# Full foldover of a saturated two-level screen: limits and scaling

A full foldover adds, to a two-level design, a second set of runs in which every factor has its sign reversed. Main effects then become orthogonal to all two-factor interactions. The half-sum of the two sets of effect estimates carries the odd-order contributions, and the half-difference carries the even-order ones. This guide derives that result and then asks how much it gains as noise, interaction size, design size and the match between the two halves vary.

At each **Predict**, stop and commit to an answer before reading on.

## 1. The screen and its conventions

A wafer-cleaning sequence has fifteen settings, each tried at two levels coded $x_i=\pm1$. The response $y$ is the areal density of particles left on the wafer, in cm⁻². The screen has $N=16$ runs. Four factors $A,B,C,D$ run through all sign combinations, and the other eleven columns are the products $AB, AC,\dots,ABCD$, all taken with a plus sign.

The response model is

$$y=\beta_0+\sum_i\beta_i x_i+\sum_{i<j}\beta_{ij}x_ix_j+\sum_{i<j<k}\beta_{ijk}x_ix_jx_k+\varepsilon .$$

Its premises are:

- Terms above third order are absent.
- Run errors $\varepsilon$ are independent, with mean zero and variance $\sigma^2$.
- An "effect" here means a coefficient $\beta$, which is half the change in mean response between the low and high levels.

The first set gives the estimates $b_w=\frac1N\sum_r x_w(r)\,y(r)$.

**Predict.** How many two-factor interactions enter the estimate for factor $A$?

The product of two different columns is a third column of the design. For $A$ the pairs are $B\cdot AB$, $C\cdot AC$, $D\cdot AD$, $BC\cdot ABC$, $BD\cdot ABD$, $CD\cdot ACD$ and $BCD\cdot ABCD$. In general, choose a first partner other than $w$ in $N-2$ ways. The second partner is then fixed, and each pair has been counted twice:

$$m=\frac{N-2}{2}.$$

For three-factor interactions equal to column $w$, the first member has $N-2$ choices. The second must differ from $w$, from the first member and from the product of those two, which leaves $N-4$ choices. The third is fixed, and each triple has been counted six times:

$$m_3=\frac{(N-2)(N-4)}{6}.$$

Here $m=$ 7 and $m_3=$ 28. Write $E_w$ for the sum of the $m$ two-factor coefficients, and $O_w$ for $\beta_w$ plus the $m_3$ three-factor coefficients. Apart from noise, $b_w=O_w+E_w$.

## 2. What the reversed copy does

Run the design again with all fifteen signs reversed. Estimate each coefficient with the reversed column, $b'_w=\frac1N\sum_r(-x_w)\,y'$.

**Predict.** Which part of $b_w$ changes sign in $b'_w$?

A product of $n$ factors acquires $(-1)^n$, and the column that multiplies it acquires another $-1$. Odd orders therefore keep their sign and even orders lose it, so $b'_w=O_w-E_w$. Hence

$$s_w=\frac{b_w+b'_w}{2}=O_w,\qquad d_w=\frac{b_w-b'_w}{2}=E_w .$$

The same count proves orthogonality over the combined runs. If a main-effect column times a two-factor column sums to $S$ in the first half, it sums to $(-1)^3S=-S$ in the second, and the total is zero. This argument did not use the resolution of the starting design.

Two limits of the separation follow:

- $d_w$ gives a sum of $m$ interactions and does not divide it among them.
- $s_w$ still contains the $m_3$ three-factor interactions.

With equal run variances, $s_w$ and $d_w$ each have noise variance $\sigma^2/(2N)$. Their noise covariance is $(\operatorname{Var}b_w-\operatorname{Var}b'_w)/4=0$.

**A reading.** Suppose one factor gives $b=$ 0.11 cm⁻² and $b'=$ 0.01 cm⁻². Then $s=$ 0.0600 cm⁻² and $d=$ 0.0500 cm⁻². For an assumed run noise $\sigma=$ 0.1 cm⁻², each has a standard error of 0.0177 cm⁻².

## 3. Dimensional analysis

To discuss typical errors, treat the interaction coefficients as independent random numbers with mean zero. Let their standard deviations be $\tau$ for two-factor and $\kappa$ for three-factor terms. The model uses assumed values $\tau=$ 0.02 cm⁻² and $\kappa=$ 0.001 cm⁻².

**Predict.** How many independent ratios can be formed from $\sigma,\tau,\kappa$?

All three have the unit of $y$, because the coded levels are pure numbers. Changing the unit of $y$ multiplies all three by one factor. A mean squared error divided by $\sigma^2$ can therefore depend on $\tau/\sigma$, $\kappa/\sigma$ and $N$.

Compare three plans for estimating a main coefficient:

| Plan | Mean squared error | Root, in cm⁻² |
|---|---|---|
| Single set, $N$ runs | $\sigma^2/N+m\tau^2+m_3\kappa^2$ | 0.0588 |
| Same set run twice, $2N$ runs | $V_R=\sigma^2/(2N)+m\tau^2+m_3\kappa^2$ | 0.0560 |
| Foldover, $2N$ runs | $V_F=\sigma^2/(2N)+m_3\kappa^2$ | 0.0185 |

The last two plans cost the same number of runs, so their ratio isolates the benefit of reversing signs. Define

$$u=\frac{\tau}{\sigma}\sqrt{N(N-2)},\qquad v=\frac{\kappa}{\sigma}\sqrt{\frac{N(N-2)(N-4)}{3}} .$$

Since $u^2=2Nm\tau^2/\sigma^2$ and $v^2=2Nm_3\kappa^2/\sigma^2$,

$$Q=\sqrt{\frac{V_R}{V_F}}=\sqrt{1+\frac{u^2}{1+v^2}} .$$

The number $u$ has a second meaning. It is the typical size of $E_w$, namely $\sqrt m\,\tau$, divided by the standard error of $d_w$. 

## 4. Small and large two-factor interactions

Set $\kappa=0$ first, so that $Q=\sqrt{1+u^2}$.

**Predict.** For weak interactions, does the benefit begin linearly or quadratically in $\tau$?

Expanding the root for small $u$, and factoring out $u$ for large $u$, gives

$$Q=1+\frac{u^2}{2}+\dots\quad(u\ll1),\qquad Q=u+\frac1{2u}+\dots\quad(u\gg1).$$

The start is quadratic, because independent errors add in variance. The leading forms $1$ and $u$ meet at $u=1$, which gives the crossover

$$\frac{\tau_c}{\sigma}=\frac1{\sqrt{N(N-2)}} .$$

For sixteen runs this ratio is 0.0668. The model has $\tau/\sigma=$ 0.200 and $u=$ 2.99, which lies above the crossover.

## 5. Small and large three-factor interactions

**Predict.** As $\kappa$ grows at fixed $\tau$, does $Q$ rise or fall?

It falls, since both plans retain the same three-factor error. The two regimes are

$$Q^2=1+u^2(1-v^2+\dots)\quad(v\ll1),$$

$$Q^2=1+\frac{3\tau^2}{(N-4)\kappa^2}\left(1-\frac1{v^2}+\dots\right)\quad(v\gg1).$$

The crossover $v=1$ is where three-factor error equals noise in the folded estimate:

$$\frac{\kappa_c}{\sigma}=\sqrt{\frac{3}{N(N-2)(N-4)}} .$$

Its value for this screen is 0.0334. The model has $\kappa/\sigma=$ 0.0100 and $v=$ 0.299, below the crossover. The full formula gives $Q=$ 3.04.

In the regime $v\gg1$ there is a further crossover, where the removed and retained interaction errors are equal. It lies at $\tau/\kappa=\sqrt{(N-4)/3}$, which is 2 for $N=16$.

## 6. Small and large run noise

Now hold $\tau$ and $\kappa$ fixed and vary $\sigma$. The conditions $u=1$ and $v=1$ become two noise levels:

$$\sigma_u=\tau\sqrt{N(N-2)},\qquad \sigma_v=\kappa\sqrt{\frac{N(N-2)(N-4)}3}.$$

Here they are 0.299 cm⁻² and 0.0299 cm⁻².

**Predict.** What happens to $Q$ as noise is reduced towards zero?

There are three windows when $\sigma_v\ll\sigma_u$:

- For $\sigma\gg\sigma_u$, noise dominates both plans and $Q\simeq1+\sigma_u^2/(2\sigma^2)$.
- For $\sigma_v\ll\sigma\ll\sigma_u$, the benefit grows as $Q\simeq\sigma_u/\sigma$.
- For $\sigma\ll\sigma_v$, it saturates at $\sqrt{1+\sigma_u^2/\sigma_v^2}$, which is 10.0 here.

The assumed noise lies between the two levels. Saturation follows because $V_F$ tends to $m_3\kappa^2$, which no reduction of run noise removes.

The error ratio $Q$ is plotted against the run noise $\sigma$ for $N=$ 16 and $\tau=$ 0.02 cm⁻², once with $\kappa=$ 0.001 cm⁻² and once with $\kappa=0$; the vertical lines mark $\sigma_v$ and $\sigma_u$ of the first case. Both curves stay close to 1 at high noise and rise together as $\sigma$ falls below $\sigma_u$. Around $\sigma_v$ they part: the curve with three-factor interactions levels off at 10.0, while the one without them keeps rising.

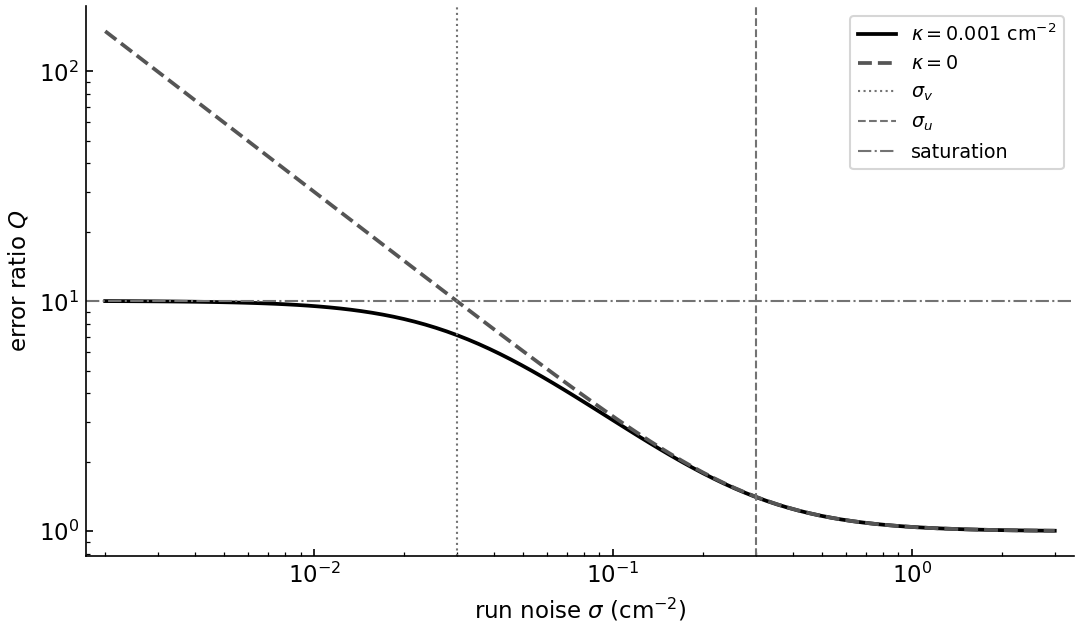

## 7. Small and large designs

Let $N$ be a power of two, at least four, with $N-1$ factors in the first set. Keep $\tau/\sigma$ and $\kappa/\sigma$ fixed as factors are added.

**Predict.** What does the foldover become at $N=4$?

There are three factors, $m=1$ and $m_3=0$. The eight combined runs form the complete two-level factorial, so $V_F=\sigma^2/8$.

At large $N$,

$$\sqrt{N(N-2)}=N-1-\frac1{2N}+\dots,$$

so $\tau_c/\sigma$ falls as $1/N$, while $\kappa_c/\sigma$ falls as $\sqrt3\,N^{-3/2}$:

| $N$ | $\tau_c/\sigma$ | $\kappa_c/\sigma$ |
|---|---|---|
| 8 | 0.144 | 0.125 |
| 16 | 0.0668 | 0.0334 |
| 32 | 0.0323 | 0.0106 |

The folded error itself is

$$\frac{V_F}{\sigma^2}=\frac1{2N}+\frac{(N-2)(N-4)}6\frac{\kappa^2}{\sigma^2}.$$

The first term falls with $N$. The second grows as $\frac{N^2}{6}\left(1-\frac6N+\dots\right)\kappa^2/\sigma^2$. They are equal when $N(N-2)(N-4)=L^3$, with $L=(3\sigma^2/\kappa^2)^{1/3}$. Put $z=N-2$, so that $z^3-4z=L^3$. For large $L$, inserting $z=L+a/L$ and matching the terms in $L$ gives $3a-4=0$. Hence

$$N_c=L+2+\frac4{3L}+\dots$$

The model gives $N_c=$ 33.1, between the designs with 32 and 64 runs in the first set.

## 8. Small and large main effects

Take $\kappa=0$ and normal run errors, and let $\beta>0$ be the coefficient sought. The folded estimate has the wrong sign with probability

$$P=\tfrac12\operatorname{erfc}(q),\qquad q=\frac{\beta\sqrt N}{\sigma}.$$

**Predict.** Does a tenfold smaller $\sigma$ reduce $P$ tenfold?

For small $q$, integrating the expanded Gaussian gives

$$P=\frac12-\frac q{\sqrt\pi}+\frac{q^3}{3\sqrt\pi}+\dots$$

For large $q$, repeated integration by parts gives

$$P=\frac{e^{-q^2}}{2\sqrt\pi\,q}\left(1-\frac1{2q^2}+\dots\right).$$

Thus the fall is not a simple proportion. Define the crossover as the point where the initial tangent reaches zero. This is $q=\sqrt\pi/2$, or $\beta_c=\sqrt\pi\,\sigma/(2\sqrt N)$, with the value 0.0222 cm⁻² here.

For an assumed $\beta=$ 0.05 cm⁻², $q=$ 2 and $P=$ 0.00234. If the original set is run twice and the interactions are normally distributed, the variance gains $m\tau^2$. The wrong-sign probability, averaged over the interactions, is then 0.185.

## 9. When the two halves do not match

Suppose the second half has a shift $\delta$ in its mean, and all its factorial coefficients are multiplied by $1+\gamma$, with $\gamma\ge-1$.

**Predict.** Which of the two changes spoils the separation?

Every factor column sums to zero within each half, so $\delta$ drops out of every $b'_w$, whether it is small or large. The change of scale remains: $b'_w=(1+\gamma)(O_w-E_w)$, and

$$s_w=\left(1+\frac\gamma2\right)O_w-\frac\gamma2E_w,\qquad d_w=\left(1+\frac\gamma2\right)E_w-\frac\gamma2O_w .$$

In $s_w$ the weight of $E_w$ relative to $O_w$ is

$$\ell=-\frac{\gamma}{2+\gamma}=-\frac\gamma2+\frac{\gamma^2}4+\dots\quad(|\gamma|\ll1),\qquad \ell=-1+\frac2\gamma+\dots\quad(\gamma\gg1).$$

At $\gamma=-1$ the second half carries no factor signal, and $\ell=1$: the original aliasing returns.

To locate the crossover with noise, set $\kappa=0$. The systematic error of $s_w$ is $\gamma(\beta_w-E_w)/2$, with mean square $\gamma^2(\beta_w^2+m\tau^2)/4$. Equating this to $\sigma^2/(2N)$ gives

$$|\gamma_c|=\sqrt{\frac2N}\,\frac{\sigma}{\sqrt{\beta_w^2+m\tau^2}} .$$

The total root-mean-square error is the noise value times $\sqrt{1+(\gamma/\gamma_c)^2}$. It has the same quadratic start and linear growth as $Q$ in section 4. With the assumed $\beta$, the crossover is $|\gamma_c|=$ 0.486. An assumed mismatch $\gamma=$ 0.1 gives $\ell=$ −0.0476 and multiplies the error by 1.02.

## 10. A last prediction

**Predict.** By oversight, one factor $p$ keeps its original signs in the second half, while the other fourteen are reversed. Which main effects remain mixed with two-factor interactions?

An aliased pair and its main effect form a product of three columns. That product cancels between the halves if an odd number of its columns is reversed.

- For $p$ itself, the two partners are reversed and $p$ is not. The number is even, so all 7 interactions remain in its half-sum.
- For any other factor $w$, one of its aliased pairs contains $p$. That pair survives, and the other pairs cancel.

With the other fourteen factors reversed, clearing all fifteen main effects therefore requires the reversal of $p$ as well.